\section*{Question}

A crystal has $n$ atoms per unit volume, one atom per primitive cell, and three acoustic branches.

(a) Its density of modes per unit volume begins as $g(\omega)=a_2\omega^2+a_4\omega^4+a_6\omega^6$. Find the low-temperature heat capacity through order $T^7$.

(b) All three branches obey $\omega=vq(1-\gamma q^2+\delta q^4)$ at small wave number $q$. Find $a_2$, $a_4$ and $a_6$.

(c) Obtain the $T^5$ and $T^7$ corrections to the $T^3$ law and the initial change of the effective Debye temperature $\theta(T)$.

(d) Extend the $T^5$ term to branches that depend on direction.

(e) Evaluate the corrections between 2 K and 20 K for a model lattice with the Debye temperature of Cu.

\section*{Premises and conventions}

\begin{itemize}
\item The vibrations are harmonic and their frequencies do not depend on temperature. The symbol $c$ denotes the lattice heat capacity per unit volume of crystal at constant volume. Electrons are not included.
\item $g(\omega)\,d\omega$ is the number of modes per unit volume in $d\omega$, summed over branches. It is integrable, vanishes above a finite $\omega_{\max}$, and near $\omega=0$ differs from the stated polynomial by $O(\omega^8)$.
\item In parts (b), (c) and (e) the crystal is isotropic and its three branches coincide. The wave vectors fill a sphere of radius $q_D$. Near $q=0$ the function $\omega(q)$ is odd and smooth with $v>0$, so the next term in the dispersion is $O(q^7)$. Away from $q=0$ the frequencies have a positive lower bound.
\item $k_B$ is the Boltzmann constant and $x=\hbar\omega/k_BT$.
\end{itemize}

\section*{Solution}

\subsection*{(a) From the density of modes to the heat capacity [6 marks]}

A harmonic mode has mean energy $\hbar\omega/2+\hbar\omega/(e^x-1)$. Since $dx/dT=-x/T$ and $\hbar\omega=k_BTx$, its temperature derivative is
\begin{equation}
k_BF(x),\qquad F(x)=\frac{x^2e^x}{(e^x-1)^2}.
\end{equation}
Summing over modes gives
\begin{equation}
c=k_B\int_0^{\omega_{\max}}g(\omega)\,F\!\left(\frac{\hbar\omega}{k_BT}\right)d\omega .
\end{equation}

Let $P(\omega)=a_2\omega^2+a_4\omega^4+a_6\omega^6$. Choose a fixed $\omega_0>0$ such that $|g-P|\le K\omega^8$ for $\omega\le\omega_0$, with $K$ constant. Then
\begin{equation}
\frac{c}{k_B}=\int_0^\infty PF\,d\omega+\int_0^{\omega_0}(g-P)F\,d\omega
-\int_{\omega_0}^\infty PF\,d\omega+\int_{\omega_0}^{\omega_{\max}}gF\,d\omega .
\end{equation}
The substitution $\omega=k_BTx/\hbar$ bounds the second integral by a constant times $T^9$. For $x\ge1$,
\begin{equation}
F(x)=\frac{x^2e^{-x}}{(1-e^{-x})^2}\le\frac{x^2e^{-x}}{(1-e^{-1})^2}.
\end{equation}
Once $\hbar\omega_0/k_BT\ge1$, the last two integrals are therefore bounded by a power of $1/T$ times $e^{-\hbar\omega_0/k_BT}$. As $T\to0$ they vanish faster than any power of $T$. Through order $T^7$ the first integral remains.

To evaluate it, differentiate the geometric series for $1/(e^x-1)$, which gives $e^x/(e^x-1)^2=\sum_{r\ge1}r\,e^{-rx}$ for $x>0$. All terms are positive, so sum and integral may be exchanged. For integer $m\ge2$,
\begin{equation}
\int_0^\infty\frac{x^me^x}{(e^x-1)^2}\,dx=\sum_{r=1}^\infty r\,\frac{m!}{r^{m+1}}=m!\,\zeta(m).
\end{equation}
A term $a_{2j}\omega^{2j}$ contributes $2j$ powers of $x$ from the density and two from $F$, so $m=2j+2$. Hence
\begin{equation}
c=k_B\sum_{j=1}^{3}a_{2j}\,(2j+2)!\,\zeta(2j+2)\left(\frac{k_BT}{\hbar}\right)^{2j+1}+O(T^9).
\end{equation}
The three numerical factors are
\begin{equation}
4!\,\zeta(4)=\frac{4\pi^4}{15},\qquad 6!\,\zeta(6)=\frac{16\pi^6}{21},\qquad 8!\,\zeta(8)=\frac{64\pi^8}{15}.
\end{equation}

\subsection*{(b) From the dispersion to the density of modes [5 marks]}

Put $s=\omega/v$. The dispersion relation reads $s=q-\gamma q^3+\delta q^5+O(q^7)$. Its slope at the origin is 1, so it has a smooth inverse there, and the inverse is odd. Insert $q=s+c_3s^3+c_5s^5+O(s^7)$ and compare powers:
\begin{equation}
s^3:\quad c_3-\gamma=0,\qquad\qquad s^5:\quad c_5-3\gamma c_3+\delta=0 .
\end{equation}
Therefore
\begin{equation}
q=s+\gamma s^3+(3\gamma^2-\delta)s^5+O(s^7).
\end{equation}

Each branch has $1/(2\pi)^3$ wave vectors per unit volume of crystal and unit volume of $q$-space. A sphere of radius $q$ thus holds $q^3/(6\pi^2)$ modes per branch. The cube of the inverse relation is
\begin{equation}
q^3=s^3+3\gamma s^5+\left[3\gamma^2+3(3\gamma^2-\delta)\right]s^7+O(s^9).
\end{equation}
For three branches,
\begin{equation}
g(\omega)=\frac{3}{6\pi^2v}\frac{d(q^3)}{ds}
=\frac{3}{2\pi^2v}\left[s^2+5\gamma s^4+7(4\gamma^2-\delta)s^6+O(s^8)\right].
\end{equation}
Reading off the coefficients,
\begin{equation}
a_2=\frac{3}{2\pi^2v^3},\qquad a_4=\frac{15\gamma}{2\pi^2v^5},\qquad a_6=\frac{21(4\gamma^2-\delta)}{2\pi^2v^7}.
\end{equation}
The coefficient $a_6$ contains $\delta$, so the $T^7$ term requires the dispersion through order $q^5$.

\subsection*{(c) Corrections to the $T^3$ law [5 marks]}

The leading term is
\begin{equation}
\beta T^3=k_Ba_2\,\frac{4\pi^4}{15}\left(\frac{k_BT}{\hbar}\right)^3=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3 .
\end{equation}
Dividing the next two terms by it gives the ratios
\begin{equation}
5\gamma\,\frac{6!\,\zeta(6)}{4!\,\zeta(4)}=\frac{100\pi^2}{7}\gamma,\qquad
7(4\gamma^2-\delta)\frac{8!\,\zeta(8)}{4!\,\zeta(4)}=112\pi^4(4\gamma^2-\delta).
\end{equation}
Thus
\begin{equation}
c=\beta T^3\left[1+AT^2+BT^4+O(T^6)\right],
\end{equation}
\begin{equation}
A=\frac{100\pi^2}{7}\,\gamma\left(\frac{k_B}{\hbar v}\right)^2,\qquad
B=112\pi^4(4\gamma^2-\delta)\left(\frac{k_B}{\hbar v}\right)^4 .
\end{equation}
If $\gamma>0$, the branch lies below the straight line $\omega=vq$ at sufficiently small $q>0$, and the $T^5$ term is positive.

The count of three modes per atom requires $3q_D^3/(6\pi^2)=3n$, so $q_D^3=6\pi^2n$. With $\theta_0=\hbar vq_D/k_B$ we have $k_BT/\hbar v=q_DT/\theta_0$, and the leading term becomes
\begin{equation}
\beta T^3=\frac{12\pi^4}{5}\,nk_B\left(\frac{T}{\theta_0}\right)^3 .
\end{equation}
Define $\theta(T)$ by requiring this $T^3$ formula, with $\theta(T)$ in place of $\theta_0$, to reproduce $c$ at each temperature. Then $\theta(T)=\theta_0\,(c/\beta T^3)^{-1/3}$. The binomial series gives
\begin{equation}
\theta(T)=\theta_0\left[1-\frac{A}{3}T^2+\left(\frac{2A^2}{9}-\frac{B}{3}\right)T^4+O(T^6)\right].
\end{equation}
For $\gamma>0$ the effective Debye temperature therefore first falls as $T^2$.

\subsection*{(d) Direction-dependent branches [3 marks]}

Let branch $j$ in direction $\hat q$ obey $\omega=v_jq(1-\gamma_jq^2)+O(q^5)$, where $v_j$ and $\gamma_j$ depend on $\hat q$. Assume that $v_j$ has a positive lower bound and that the expansion may be inverted and differentiated with remainders uniform in direction. A cone of solid angle $d\Omega$ holds $q^3d\Omega/(24\pi^3)$ modes per branch up to wave number $q$. The steps of part (b), applied within each cone, give
\begin{equation}
a_2=\sum_j\int\frac{d\Omega}{8\pi^3}\,\frac{1}{v_j^3},\qquad
a_4=\sum_j\int\frac{d\Omega}{8\pi^3}\,\frac{5\gamma_j}{v_j^5}.
\end{equation}
With $\langle\cdot\rangle$ the mean over branches and directions, the $T^5$ coefficient is
\begin{equation}
A=\frac{100\pi^2}{7}\left(\frac{k_B}{\hbar}\right)^2\frac{\langle\gamma_jv_j^{-5}\rangle}{\langle v_j^{-3}\rangle}.
\end{equation}
For equal isotropic branches this reduces to the result of part (c).

\subsection*{(e) Numerical illustration: Cu between 2 K and 20 K [6 marks]}

The compiled Debye temperature of fcc Cu is 343 K (Wikipedia, temperature not stated). It is assumed here to equal $\theta_0$. The dispersion is an assumed isotropic sine law, the same for all three branches:
\begin{equation}
\omega(q)=\frac{v}{b}\sin(bq),\qquad b=\frac{\pi}{2q_D},\qquad 0\le q\le q_D .
\end{equation}
The numbers below belong to this model. Expanding the sine gives $\gamma=b^2/3!$ and $\delta=b^4/5!$, so
\begin{equation}
\gamma q_D^2=\frac{1}{6}\left(\frac{\pi}{2}\right)^2,\qquad
\delta q_D^4=\frac{1}{120}\left(\frac{\pi}{2}\right)^4 .
\end{equation}
Since $k_B/\hbar v=q_D/\theta_0$, part (c) gives $A\theta_0^2=$ 58.0 and $B\theta_0^4=$ 6826.

The truncated series can be compared with direct integration over the sphere. Put $p=(\theta_0/T)(q/q_D)$ and $\rho=\theta_0/T$. Half of $x$ is then
\begin{equation}
h(p)=\frac{\rho}{\pi}\sin\!\left(\frac{\pi p}{2\rho}\right),
\end{equation}
and $F(x)=(h/\sinh h)^2$. The mode count per unit volume is $9n\,p^2dp/\rho^3$. Division by $\beta T^3$ yields
\begin{equation}
D(T)=\frac{c}{\beta T^3}=\frac{15}{4\pi^4}\int_0^{\rho}p^2\left(\frac{h}{\sinh h}\right)^2dp .
\end{equation}
In the table $S=1+AT^2+BT^4$, and $\theta(T)=\theta_0D^{-1/3}$ comes from the direct integral.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $10^3AT^2$ & $10^3BT^4$ & $S$ & $D$ & $\theta(T)$ (K)\\
\hline
2 & 1.97 & 0.00789 & 1.00198 & 1.00198 & 342.77\\
5 & 12.3 & 0.308 & 1.01263 & 1.01264 & 341.57\\
10 & 49.3 & 4.93 & 1.05422 & 1.05541 & 336.89\\
20 & 197 & 78.9 & 1.27605 & 1.35538 & 309.94
\end{tabular}
\end{center}

The direct integral exceeds the series through $T^7$ by 0.11 per cent at 10 K and by 6.2 per cent at 20 K. At 20 K the leading $T^2$ law lowers $\theta$ by 22.5 K, while the direct integral lowers it by the larger amount of 33.1 K.

The plot below shows $c/\beta T^3$ against temperature for the sine-law model with $\theta_0=$ 343 K, from the direct integral and from the series cut off after the $T^5$ and $T^7$ terms. The curves merge at low temperature and separate on warming, with both series falling below the direct integral. The $T^7$ term extends the range of close agreement but does not remove the deviation at 20 K.

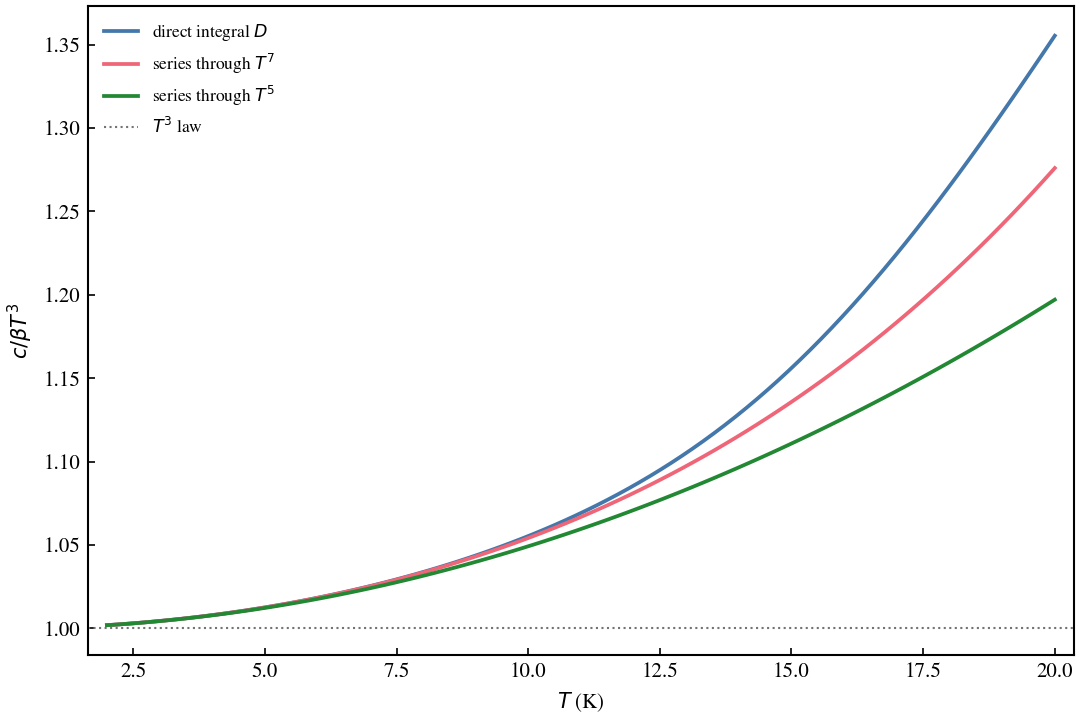

